\section*{Low-pressure activation energy below the bond energy}

\textbf{Student.} For $\mathrm{CF_4 + M \rightarrow CF_3 + F + M}$ at low pressure, the claim is that the activation energy lies below the energy needed to break the bond. How can a molecule dissociate with less than the bond energy?

\textbf{Lecturer.} It cannot, in the model we shall use. The activation energy is a slope, defined by
\begin{equation}
E_a = kT^2\,\frac{d\ln k_0}{dT},
\label{def}
\end{equation}
where $k$ is Boltzmann's constant and $k_0$ is the second-order rate constant: the loss rate of the molecule A is $k_0[\mathrm{A}][\mathrm{M}]$. A slope of a logarithm need not equal a threshold. Let us find the smallest molecule for which it falls below.

\textbf{Student.} Then state the premises first, so that I know what I am objecting to.

\textbf{Lecturer.} There are four.
\begin{enumerate}
\item The molecule has $s$ independent classical harmonic oscillators, with total energy $E$ measured from the potential minimum. It dissociates if $E>E_0$. The threshold $E_0$ is the bond energy, measured from the same minimum.
\item Collisions are strong: after each one, $E$ is drawn afresh from the thermal distribution at $T$, whatever it was before.
\item The pressure is so low that a molecule with $E>E_0$ dissociates before its next collision.
\item The collision rate constant is $Z=z\,T^{1/2}$, with $z$ independent of $T$ and $E$.
\end{enumerate}
By premise 3, every molecule that meets a collision partner has $E<E_0$. By premise 2, the collision lifts it above $E_0$ with the thermal probability $P_s$ of finding $E>E_0$. Hence
\begin{equation}
k_0 = z\,T^{1/2}\,P_s .
\label{k0}
\end{equation}

\textbf{Student.} One oscillator is the smallest molecule. Why not stop there?

\textbf{Lecturer.} Let us try it. The thermal energy distribution of one classical oscillator is $e^{-\varepsilon/kT}/kT$, so $P_1=e^{-x}$ with
\begin{equation}
x=\frac{E_0}{kT}.
\end{equation}
Definition (\ref{def}) gives $E_a=E_0+\frac12 kT$. The slope lies above the bond energy, because the collision rate itself grows with temperature. So one oscillator is too few.

\textbf{Student.} And with two?

\textbf{Lecturer.} Share the energy $E$ between them and add up all the divisions:
\begin{equation}
f_2(E)=\int_0^E \frac{e^{-\varepsilon/kT}}{kT}\,\frac{e^{-(E-\varepsilon)/kT}}{kT}\,d\varepsilon
=\frac{E}{(kT)^2}\,e^{-E/kT}.
\label{f2}
\end{equation}
The factor $E$ counts the ways to share. The oscillator frequencies do not appear. Integrating from $E_0$ upwards,
\begin{equation}
P_2=\int_{E_0}^{\infty} f_2(E)\,dE=(1+x)\,e^{-x}.
\label{p2}
\end{equation}

\textbf{Student.} The exponential still contains the full $E_0$. Where is the reduction supposed to come from?

\textbf{Lecturer.} From the factor in front, which falls as $T$ rises. Take the logarithm of $k_0$ and use $dx/dT=-x/T$:
\begin{equation}
E_a=\frac{kT}{2}-kT\,x\left(\frac{1}{1+x}-1\right)
=kT\left(\frac12+\frac{x^2}{1+x}\right).
\end{equation}
Polynomial division gives $x^2/(1+x)=x-1+1/(1+x)$, and therefore
\begin{equation}
E_a=E_0-\frac{kT}{2}+\frac{(kT)^2}{E_0+kT}.
\label{ea2}
\end{equation}
No approximation has been made beyond the premises. The last term is smaller than $\frac12kT$ precisely when $E_0>kT$. Under that condition the activation energy is below the bond energy, and two oscillators are the smallest number for which this can happen.

\textbf{Student.} I would like to see numbers before I believe in a shift of half a $kT$.

\textbf{Lecturer.} Take $T=2500$ K and an assumed threshold $E_0=5.5$ eV. This is a model parameter, so the energies that follow belong to the model and are not measured properties of $\mathrm{CF_4}$. We have $kT=0.2154$ eV and $x=25.53$. Equation (\ref{ea2}) gives $E_a=5.400$ eV, which is 0.100 eV below $E_0$. Without its last term it would give 5.392 eV.

\textbf{Student.} Fine, the algebra says so. But you insisted that every dissociating molecule has at least $E_0$. Is that not a contradiction?

\textbf{Lecturer.} Differentiate the probability itself and the contradiction disappears. $P_s$ is a ratio of two Boltzmann integrals, one over $E>E_0$ and one over all $E$. Differentiating the logarithm of each integral produces a mean energy, so
\begin{equation}
E_a=\frac{kT}{2}+\langle E\rangle_{E>E_0}-\langle E\rangle ,
\label{tolman}
\end{equation}
with both averages taken over the thermal distribution. For two oscillators $\langle E\rangle=2kT$, and
\begin{equation}
\langle E\rangle_{E>E_0}
=kT\,\frac{\int_x^\infty y^2e^{-y}\,dy}{\int_x^\infty y\,e^{-y}\,dy}
=E_0+kT+\frac{kT}{1+x}.
\end{equation}
The molecules that dissociate have a mean energy above $E_0$, as they must. The slope subtracts the mean energy of the whole thermal distribution, and that subtraction takes $E_a$ below $E_0$. Inserting both averages in (\ref{tolman}) returns (\ref{ea2}).

\textbf{Student.} So more oscillators mean more to subtract. Does the two-oscillator formula tell me how much?

\textbf{Lecturer.} It suggests the pattern, and the general calculation settles it. Adding one oscillator at a time repeats the integral in (\ref{f2}) and gives
\begin{equation}
f_s(E)=\frac{E^{s-1}}{(s-1)!\,(kT)^s}\,e^{-E/kT},
\qquad
P_s=e^{-x}\sum_{j=0}^{s-1}\frac{x^j}{j!}.
\label{ps}
\end{equation}
The second expression follows from the first by repeated integration by parts. When $P_s$ is differentiated with respect to $x$, neighbouring terms cancel and one survives:
\begin{equation}
\frac{dP_s}{dx}=-\frac{x^{s-1}}{(s-1)!}\,e^{-x}.
\end{equation}
Since $E_a=\frac12kT-kT\,x\,(dP_s/dx)/P_s$, we obtain
\begin{equation}
E_a=kT\left[\frac12+\frac{x^s}{(s-1)!\,\sum_{j=0}^{s-1}x^j/j!}\right].
\label{general}
\end{equation}
Setting $s=2$ recovers the small model.

\textbf{Student.} That is closed, but it does not look like a simple subtraction.

\textbf{Lecturer.} Expand it for large $x$ at fixed $s$. The denominator is
\begin{equation}
x^{s-1}\left[1+\frac{s-1}{x}+\frac{(s-1)(s-2)}{x^2}+\dots\right].
\end{equation}
Dividing $x^s$ by it gives $x-(s-1)+(s-1)/x+\dots$, because $(s-1)^2-(s-1)(s-2)=s-1$. Thus
\begin{equation}
E_a=E_0-\left(s-\frac32\right)kT+\frac{(s-1)(kT)^2}{E_0}+\dots
\label{result}
\end{equation}
Through first order in $kT$, the activation energy is $E_0-(s-\frac32)kT$. For $s=2$ the reduction is $\frac12kT$, as in (\ref{ea2}), and the last term of (\ref{ea2}) begins with $(kT)^2/E_0$, as (\ref{result}) requires.

\textbf{Student.} How many oscillators should I take for $\mathrm{CF_4}$?

\textbf{Lecturer.} A nonlinear molecule of five atoms has $3\times5-6=9$ vibrations, so $s=9$. Keep the same temperature and the same assumed threshold, and compare the closed form (\ref{general}) with the first-order formula:

\begin{center}
\begin{tabular}{cccc}
\hline
$s$ & $E_a$, closed form (eV) & $E_0-(s-\frac32)kT$ (eV) & difference (eV)\\
\hline
1 & 5.608 & 5.608 & 0\\
2 & 5.400 & 5.392 & 0.008\\
9 & 3.970 & 3.884 & 0.085\\
\hline
\end{tabular}
\end{center}

With nine oscillators the activation energy is 1.530 eV below the threshold.

\textbf{Student.} The difference in the last row is larger than in the row above. You promised $E_0\gg kT$, and both rows have the same $x$.

\textbf{Lecturer.} The expansion shows why. Its successive terms in the square bracket are bounded by powers of $(s-1)/x$, which is 0.039 for two oscillators and 0.31 for nine. For a given $s$, the condition $E_0\gg kT$ therefore has to be read as $E_0\gg(s-1)kT$. The first correction in (\ref{result}) accounts for 0.068 eV of the difference at $s=9$, and higher terms supply the rest.

How does the activation energy move away from the bond energy as the temperature rises, and how well does the first-order formula follow it? The plot shows the closed form (\ref{general}) for one, two and nine oscillators, and the first-order formula for nine, all with $E_0=5.5$ eV held fixed. One oscillator stays above $E_0$ and two stay slightly below it, while for nine the activation energy drops steeply and the first-order line falls further and further beneath the closed form.

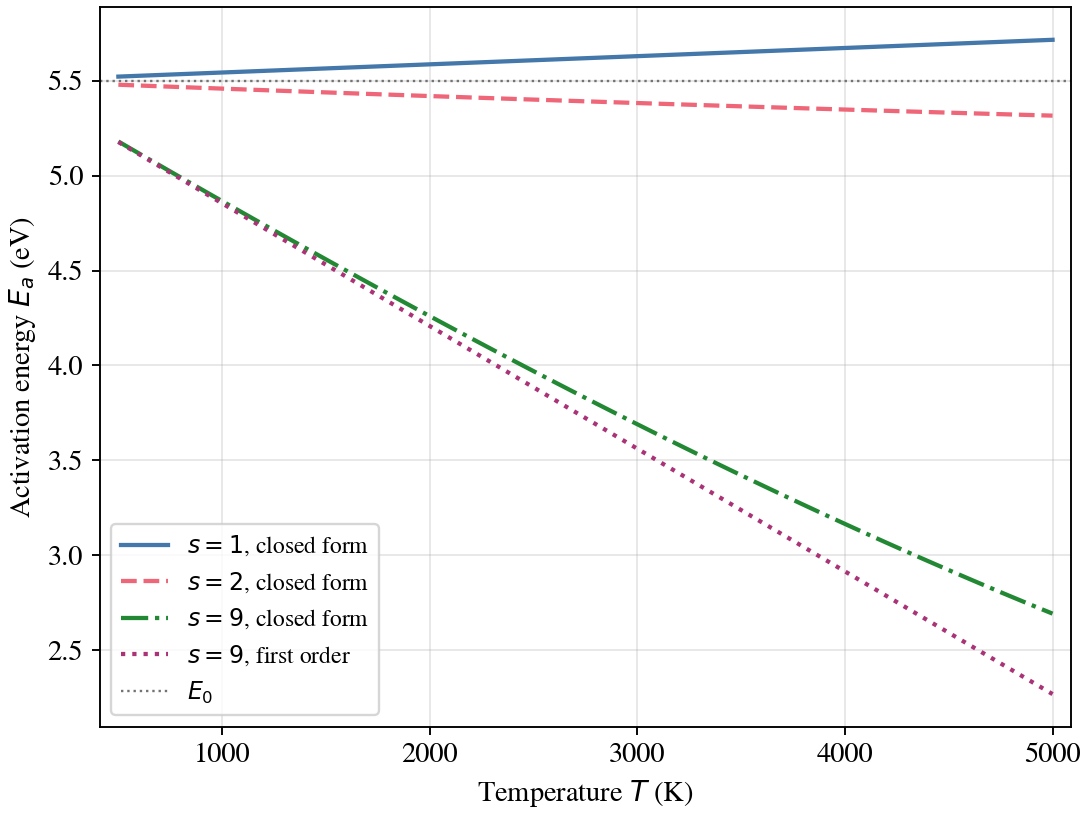

\textbf{Student.} Suppose I distrust derivatives. Could I get the same slope from two rate constants?

\textbf{Lecturer.} Yes. Evaluate (\ref{k0}) for $s=9$ at $T_1=2400$ K and $T_2=2600$ K and form
\begin{equation}
\overline{E_a}=\frac{k\,\ln[k_0(T_2)/k_0(T_1)]}{1/T_1-1/T_2}.
\end{equation}
The unknown $z$ cancels. The result is 3.971 eV, again below $E_0$. It is the average of $E_a$ over the interval in $1/T$, whereas the table gives the local value at 2500 K.

\textbf{Student.} Then the nine-oscillator molecule dissociates faster because its activation energy is lower?

\textbf{Lecturer.} It does dissociate faster than the two-oscillator one for equal $E_0$, $T$ and $z$, but the reason is the number of ways to hold the energy. The sum in (\ref{ps}) gains positive terms as $s$ grows, so $P_s$ grows. Here $\log_{10}P_2=-9.66$ and $\log_{10}P_9=-4.28$. The same counting factor raises the rate and, because it weakens with increasing temperature, flattens the slope.

\textbf{Student.} One last objection. In an exhaust line I would hold the pressure fixed and fit the first-order coefficient $k_0[\mathrm{M}]$. Do I still find $s-\frac32$?

\textbf{Lecturer.} No. For an ideal gas of fixed composition at fixed pressure, $[\mathrm{M}]$ is proportional to $1/T$. Its logarithmic derivative adds $-kT$ to the slope, so the first-order formula becomes $E_0-(s-\frac12)kT$. The value $s-\frac32$ belongs to the second-order constant $k_0$, or equally to $k_0[\mathrm{M}]$ at fixed concentration.

\textbf{Student.} So the bond keeps its energy, and the slope measures how much more energy the dissociating molecules have than the thermal average, plus $\frac12kT$ from the collision rate.

\textbf{Lecturer.} That is equation (\ref{tolman}) in words. Two oscillators suffice to put it below the bond energy when $E_0>kT$, and for $s$ oscillators the first-order reduction is $(s-\frac32)kT$.